# Mirror frequency for the copper/tantalum stack

Hi Leilani,

Use 170 GHz, not 200 GHz, if the multilayer is to act as a mirror for your sound pulses. The figure shows why. It comes from a loss-free model of longitudinal sound in an endless stack, with layers close to copper (4.8 nm) and tantalum (7.93 nm). $D$ is the thickness of one pair, $q$ the wave number along the stack, and $Z_1$, $Z_2$ the acoustic impedances (density times sound speed).

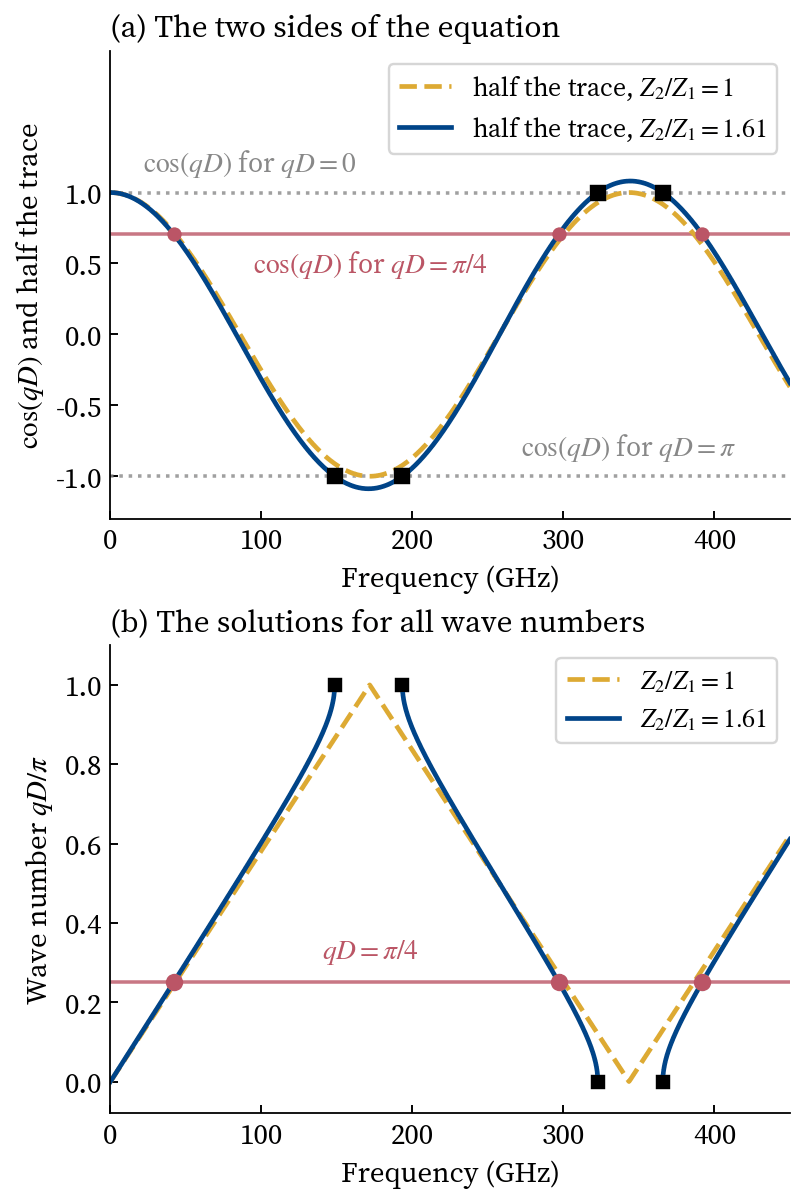

**Salmon line, panel (a).** "Half the trace" summarises what one layer pair does to the wave. A wave travels at any frequency where this curve equals $\cos(qD)$. Choose a $qD$, draw its level, and the crossings are the allowed frequencies.

**Dashed curve.** With equal impedances, nothing reflects at the interfaces. The curve only touches $\pm1$, so every frequency finds a real $q$.

**Solid curve.** With the real mismatch, it overshoots. Between the two lower black squares no cosine can match it, and the wave dies away with depth instead of travelling. The overshoot also sets how fast: read the size $h$ of the curve's lowest value. Each added pair in a thick stack then cuts the power by $(h+\sqrt{h^2-1})^2$, which should give you a little over 2. That is modest, so plan on many pairs.

**Panel (b).** Here every level has been solved, and the overshoot has become a gap in frequency. Now find 200 GHz. It sits on the blue branch just beyond the gap, so the sound gets into the stack and travels. The branch is steep there, and since the group velocity is $2\pi\,df/dq$, the pulse would also be slow and distorted.

If your source is fixed at 200 GHz, make both layers about 15% thinner. Only frequency times thickness enters the curve, so the whole pattern moves up by $1/0.85$, and the middle of the gap lands on 200 GHz.

Best,
Anders